# Interface flux of atomic oxygen lost during diffusion

Dear colleague,

An oxygen atom made from ozone can oxidise your silicon wafer if it crosses the oxide before it is lost. The steady flux that reaches the silicon and reacts there follows from one diffusion equation and two boundary conditions. From it I also obtain the growth law and a way to read the loss length from your growth rates.

## Premises

Let the oxide be a planar film of thickness $x$. The coordinate $z$ runs from the outer surface, $z=0$, to the silicon interface, $z=x$, and fluxes toward the silicon are positive. $C(z)$ is the number of mobile oxygen atoms per unit volume of oxide. I assume the following.

1. The atoms obey Fick's law, $j=-D\,dC/dz$, with a uniform diffusivity $D$.
2. They are lost in the oxide at the rate $k_rC$ per unit volume, with a uniform constant $k_r$. Lost atoms take no further part in oxidation.
3. The gas holds the concentration just inside the outer surface at $C(0)=C_0$.
4. At the interface atoms react irreversibly at the rate $k_sC(x)$ per unit area.
5. The profile is steady, and $D$, $k_r$, $k_s$ and $C_0$ are positive.

The flux counted here is that of atomic oxygen alone.

## The profile

Consider a slab between $z$ and $z+dz$. In the steady state, what enters minus what leaves equals what is lost:

$$j(z)-j(z+dz)=k_rC\,dz .$$

Dividing by $dz$ and letting $dz\to0$ gives $dj/dz=-k_rC$. With Fick's law this becomes

$$\frac{d^2C}{dz^2}=\frac{C}{l^2},\qquad l=\sqrt{\frac{D}{k_r}} . \tag{1}$$

The interface condition is simplest if the solution is written in terms of the distance to the interface:

$$C(z)=A\cosh\frac{x-z}{l}+B\sinh\frac{x-z}{l}. \tag{2}$$

Both functions satisfy (1). Their Wronskian is $-1/l$, which is not zero, so (2) is the general solution.

At $z=x$ the concentration is $C(x)=A$. Differentiating (2) gives $-D\,C'(x)=DB/l$. The arriving flux must equal the reaction rate, so

$$\frac{DB}{l}=k_sA\quad\Longrightarrow\quad B=\beta A,\qquad \beta=\frac{k_sl}{D}.$$

The dimensionless number $\beta$ compares the interface constant $k_s$ with the diffusion velocity $D/l$. The outer condition then fixes $A$:

$$C_0=A\left[\cosh\frac{x}{l}+\beta\sinh\frac{x}{l}\right].$$

The bracket is positive, so $A$ exists and is unique.

## The reacting flux

The flux consumed by the silicon is $J=k_sC(x)=k_sA$. Hence

$$\boxed{J(x)=\frac{k_sC_0}{\cosh(x/l)+\dfrac{k_sl}{D}\sinh(x/l)}} \tag{3}$$

**Without loss.** As $k_r\to0$, $l\to\infty$. Then $\cosh(x/l)\to1$ and $l\sinh(x/l)\to x$, so

$$J\to J_0=\frac{k_sC_0}{1+k_sx/D}.$$

This is the flux behind the linear-parabolic law. For $u=x/l>0$ we have $\cosh u>1$ and $\sinh u>u$, while $\beta u=k_sx/D$. The denominator in (3) therefore exceeds that of $J_0$, and loss lowers the flux at every positive thickness.

**Thick films.** Writing the hyperbolic functions as exponentials turns (3) into

$$J=\frac{2k_sC_0}{1+\beta}\,\frac{e^{-x/l}}{1+\dfrac{1-\beta}{1+\beta}\,e^{-2x/l}} . \tag{4}$$

As $x/l\to\infty$ the last denominator tends to 1, which leaves

$$J\simeq J_\infty=\frac{2k_sC_0}{1+\beta}\,e^{-x/l}.$$

The thick-film flux thus decays exponentially with the length $l$, whereas $J_0$ falls as $1/x$.

## Where the atoms go

The flux entering at the outer surface follows from (2) with $B=\beta A$:

$$J_{\rm in}=-D\,C'(0)=\frac{DC_0}{l}\,\frac{\sinh u+\beta\cosh u}{\cosh u+\beta\sinh u},\qquad u=\frac{x}{l}.$$

Dividing (3) by this expression gives the fraction of entering atoms that oxidise silicon:

$$Y=\frac{J}{J_{\rm in}}=\frac{\beta}{\sinh u+\beta\cosh u}. \tag{5}$$

Integrating $dj/dz=-k_rC$ across the film gives $J_{\rm in}-J=k_r\int_0^xC\,dz$. The remaining fraction $1-Y$ is therefore lost inside the oxide.

## What your growth rates can tell

Two further premises lead from flux to growth. Each unit volume of new oxide takes up $N$ oxygen atoms, all supplied by $J$. At each moment the flux has its steady value for the thickness then present. Thus $dx/dt=J(x)/N$. Starting from $x=0$ at $t=0$, separation of variables gives

$$t=N\int_0^x\frac{dx'}{J(x')}
=\frac{Nl}{k_sC_0}\left[\sinh\frac{x}{l}+\beta\left(\cosh\frac{x}{l}-1\right)\right]. \tag{6}$$

For $x\gg l$ the bracket approaches $\tfrac12(1+\beta)e^{x/l}$ in ratio. Taking the logarithm,

$$x\simeq l\,\ln\frac{2k_sC_0\,t}{(1+\beta)Nl},$$

with a difference that tends to zero as $t\to\infty$. Late growth is logarithmic in time.

You can find $l$ without knowing $C_0$, $k_s$ or $N$. Take the growth rates $v=J/N$ at three thicknesses $x-\delta$, $x$ and $x+\delta$, with $0<\delta\le x$ and the same constants throughout. By (3), $1/v$ is a combination of $\cosh(x/l)$ and $\sinh(x/l)$ with constant coefficients. The addition theorems give

$$\cosh\frac{x+\delta}{l}+\cosh\frac{x-\delta}{l}=2\cosh\frac{x}{l}\cosh\frac{\delta}{l},$$

and the same relation with $\sinh(x/l)$ in place of $\cosh(x/l)$:

$$\sinh\frac{x+\delta}{l}+\sinh\frac{x-\delta}{l}=2\sinh\frac{x}{l}\cosh\frac{\delta}{l}.$$

Therefore

$$Q=\frac{v(x)}{2}\left[\frac1{v(x+\delta)}+\frac1{v(x-\delta)}\right]=\cosh\frac{\delta}{l},
\qquad l=\frac{\delta}{\operatorname{arcosh}Q}. \tag{7}$$

Without loss, $1/v$ is linear in $x$ and $Q=1$. Within these premises, a value of $Q$ above 1 signals loss in the oxide.

## One film at your process temperature

Take a model oxide 6 nm thick on Si(100) at 600 °C, supplied with atomic oxygen from ozone. The following parameters are assumed for this temperature, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| $D$ | 4 × 10⁻¹¹ cm²/s |
| $k_r$ | 400 s⁻¹ |
| $k_s$ | 2 × 10⁻⁴ cm/s |
| $C_0$ | 10¹⁷ cm⁻³ |
| $N$ | 4.4 × 10²² cm⁻³ |

The loss length is $l=\sqrt{D/k_r}=$ 3.16 nm, which gives $x/l=$ 1.90 and $\beta=$ 1.58. Equation (3) then yields

$$J=\frac{k_sC_0}{\cosh(x/l)+\beta\sinh(x/l)},$$

with the value 2.34 × 10¹² cm⁻² s⁻¹. The same film without loss would receive $J_0=$ 5.00 × 10¹² cm⁻² s⁻¹, so loss reduces the flux to 46.7 % of $J_0$.

By (5), 18.3 % of the entering atoms oxidise silicon and 81.7 % are lost on the way. The thick-film expression gives $J_\infty/J=$ 0.9949. It lies below 1 because $\beta>1$ makes the correction term in (4) negative.

At what thickness does the flux leave the loss-free law and become exponential? The plot shows $J$, $J_0$ and $J_\infty$ against the oxide thickness, with $D$, $k_r$, $k_s$ and $C_0$ fixed at the values in the table. $J$ starts together with $J_0$ at $x=0$, has nearly joined $J_\infty$ by $x=l=$ 3.16 nm, and then falls ever further below $J_0$.

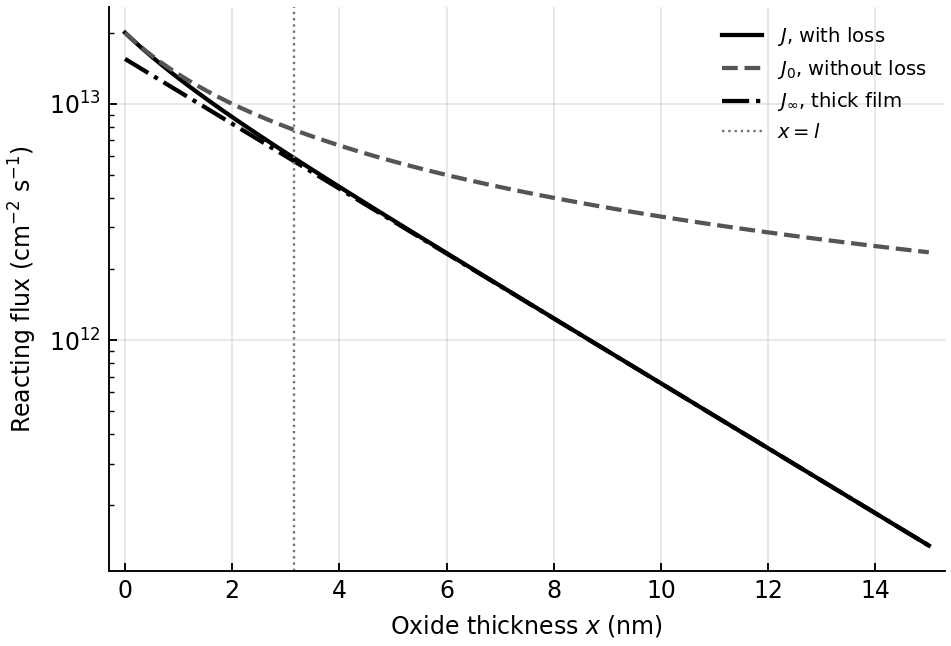

The growth rate at this thickness is $J/N=$ 5.31 × 10⁻⁴ nm/s. With the same constants from $x=0$ onward, equation (6) gives a time of 4920 s to reach 6 nm.